\section*{SU(2) gauge equivalence of RVB states at half filling: limits and scaling}

\subsection*{Conventions}
Fermions $f_{i\sigma}$ represent spins $1/2$ on a square lattice, one fermion per site. The lattice constant and $\hbar$ are 1, and $\tau^a$ are Pauli matrices. With $\psi_i=(f_{i\uparrow},f_{i\downarrow}^\dagger)^T$, the mean-field Hamiltonian is
\begin{equation}
H[U]=\sum_{\langle ij\rangle}\left(\psi_i^\dagger U_{ij}\psi_j+\mathrm{h.c.}\right),\qquad
U_{ij}=\begin{pmatrix}-\chi_{ij}^*&\Delta_{ij}\\ \Delta_{ij}^*&\chi_{ij}\end{pmatrix}.
\end{equation}
Bonds point from $i$ to $j=i+\hat x$ or $i+\hat y$; both amplitudes are energies. The d-wave state has real $\chi,\Delta>0$ and
\begin{equation}
U_x=-\chi\tau^3+\Delta\tau^1,\qquad U_y=-\chi\tau^3-\Delta\tau^1 .
\end{equation}
Finite lattices have even side lengths, and the ground state of $H[U]$ is taken to be nondegenerate with nonzero projection $P$ onto single occupancy.

\subsection*{Results}
\textbf{Equivalence.} For $W_i\in SU(2)$, the fields $U_{ij}$ and $W_iU_{ij}W_j^\dagger$ give the same projected spin state up to a phase. The d-wave state is equivalent to a staggered flux $\pm\Phi$ per plaquette.

\textbf{Scaling.} Let $D=\sqrt{\chi^2+\Delta^2}$, $r=\Delta/\chi$, $s=\cos k_x+\cos k_y$ and $d=\cos k_x-\cos k_y$. Then
\begin{equation}
\Phi=4\arctan r,\qquad
E_k=2\sqrt{\chi^2s^2+\Delta^2d^2}=D\,F(k,r).
\end{equation}
The ratio $r$ fixes the state; $D$ sets its energy scale. The ratios $r$ and $1/r$ give the same spin state, and $r=1$ is the $\pi$-flux state.

\textbf{Continuum.} At $q=(\pi,0)$ the two-spinon energies fill the interval from 0 to
\begin{equation}
\Omega=4(\chi+\Delta)=4D\,\frac{1+r}{\sqrt{1+r^2}}=4D\sqrt{1+\sin(\Phi/2)} .
\end{equation}

\textbf{Limits at fixed $D$.}
\begin{align}
r\to0:&\quad \Phi=4r-\tfrac43r^3+\dots,& \Omega&=4D\left(1+r-\tfrac12r^2+\dots\right),\\
r\to1:&\quad \Phi=\pi+2(r-1)-(r-1)^2+\dots,& \Omega&=4\sqrt2\,D\left[1-\tfrac18(r-1)^2+\dots\right].
\end{align}
For $r\to\infty$, replace $r$ by $1/r$ in the first line and $\Phi$ by $2\pi-\Phi$. The line $4D(1+r)$ meets the plateau $4\sqrt2D$ at $r=\sqrt2-1$, where $\Phi=\pi/2$. The mirror crossover is at $r=\sqrt2+1$, where $\Phi=3\pi/2$.

The upper edge $\Omega$ rises smoothly to its maximum at $r=1$ and falls again as a mirror image on the logarithmic axis, as the equivalence of $r$ and $1/r$ requires. It lies furthest below the joined leading forms at the two crossovers, by 7.6 percent. Plotted is $\Omega/D$ against $r$ at fixed $D$, with the lines $4D(1+r)$ and $4D(1+1/r)$ cut off at the plateau $4\sqrt2D$.

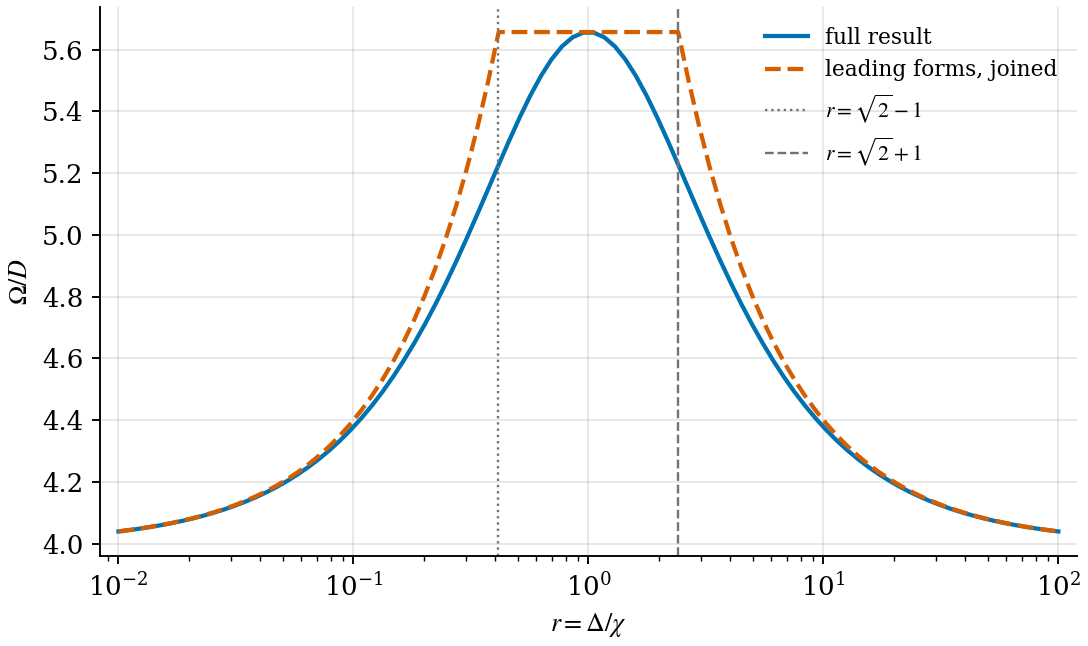

\subsection*{Proofs}
\textbf{Equivalence.} The spin operators are
\begin{equation}
S_i^z=\tfrac12(\psi_i^\dagger\psi_i-1),\qquad S_i^+=\psi_{i1}^\dagger\psi_{i2}^\dagger .
\end{equation}
The first is invariant under $\psi_i\to W_i\psi_i$ by unitarity, the second because $\det W_i=1$. Write $W_i=e^{i a_i\cdot\tau}$ and $G=\prod_i\exp(i\psi_i^\dagger a_i\cdot\tau\psi_i)$. Then $G\psi_iG^\dagger=W_i^\dagger\psi_i$, so $GH[U]G^\dagger$ has the fields $W_iU_{ij}W_j^\dagger$. The generators $\psi_i^\dagger\tau^a\psi_i$ are combinations of $n_i-1$, $f_{i\uparrow}^\dagger f_{i\downarrow}^\dagger$ and $f_{i\downarrow}f_{i\uparrow}$. They annihilate singly occupied states, hence $PG=P$ and the projected states agree.

\textbf{Flux.} Let $\eta_i=(-1)^{x_i+y_i}$ and $W_i=\exp(i\eta_i\pi\tau^1/4)$. Since $\eta_j=-\eta_i$ on a bond,
\begin{equation}
U_x\to-\chi\tau^3+i\eta_i\Delta,\qquad U_y\to-\chi\tau^3-i\eta_i\Delta .
\end{equation}
Pairing is gone. The hopping amplitudes are $-De^{\mp i\eta_i\theta}$ on $x$ and $y$ bonds, with $\theta=\arctan r$. Around a plaquette starting at $\eta_i=1$ the four phases add to $-4\theta$; neighbouring plaquettes have the opposite sign.

\textbf{Spectrum and duality.} Fourier transformation gives
\begin{equation}
h_k=2U_x\cos k_x+2U_y\cos k_y=2(-\chi s\,\tau^3+\Delta d\,\tau^1),
\end{equation}
with eigenvalues $\pm E_k$. Because $h_{k+(\pi,\pi)}=-h_k$, the site averages of $\psi_i^\dagger\tau^a\psi_i$ vanish, which gives half filling on average. The transformation $W_i=(-1)^{y_i}\,i(\tau^1-\tau^3)/\sqrt2$ exchanges $\chi$ and $\Delta$ in both bond fields. This proves the equivalence of $r$ and $1/r$.

\textbf{Spinon crossover.} Expanding the root at fixed nonzero $s$ and $d$ gives
\begin{align}
r|d|\ll|s|:&\quad E_k=2\chi|s|+\frac{\Delta^2d^2}{\chi|s|}+\dots,\\
|s|\ll r|d|:&\quad E_k=2\Delta|d|+\frac{\chi^2s^2}{\Delta|d|}+\dots .
\end{align}
The leading terms cross at $|s|=r|d|$.

\textbf{Continuum.} The operator $S^z_q$ lifts a spinon from $-E_k$ to $E_{k+q}$, or the reverse in momentum. Shifting $k$ by $(\pi,0)$ exchanges $|s|$ and $|d|$, so
\begin{equation}
\omega_k=2\sqrt{\chi^2s^2+\Delta^2d^2}+2\sqrt{\chi^2d^2+\Delta^2s^2}.
\end{equation}
This vanishes at $k=(\pi/2,\pi/2)$. It is convex in $(s,d)$, whose domain is the square $|s|+|d|\le2$. Its maximum therefore lies at a vertex, and each vertex gives $4(\chi+\Delta)$. Continuity in $k$ fills the interval on the infinite lattice.

\subsection*{Numbers for a model layer}
A square-lattice model of the copper formate tetradeuterate kind is given an assumed $D=$ 3 meV and the assumed ratios $r$ below. The results belong to this model. Energies are in meV.

\begin{center}
\begin{tabular}{ccccc}
$r$ & $\Phi/\pi$ & $\Omega$ & $4D(1+r)$ & $4\sqrt2D[1-(r-1)^2/8]$\\ \hline
0.1 & 0.127 & 13.1 & 13.2 & 15.3\\
0.5 & 0.590 & 16.1 & 18 & 16.4\\
1 & 1 & 17.0 & 24 & 17.0
\end{tabular}
\end{center}

The small-$r$ form is the closer one at $r=$ 0.1, and the form about $r=1$ is the closer one at $r=$ 0.5. The crossover $r=\sqrt2-1$, or 0.414, lies between them. At $r=$ 0.5 the two spinons at the upper edge carry $4\chi=$ 10.7 meV and $4\Delta=$ 5.37 meV.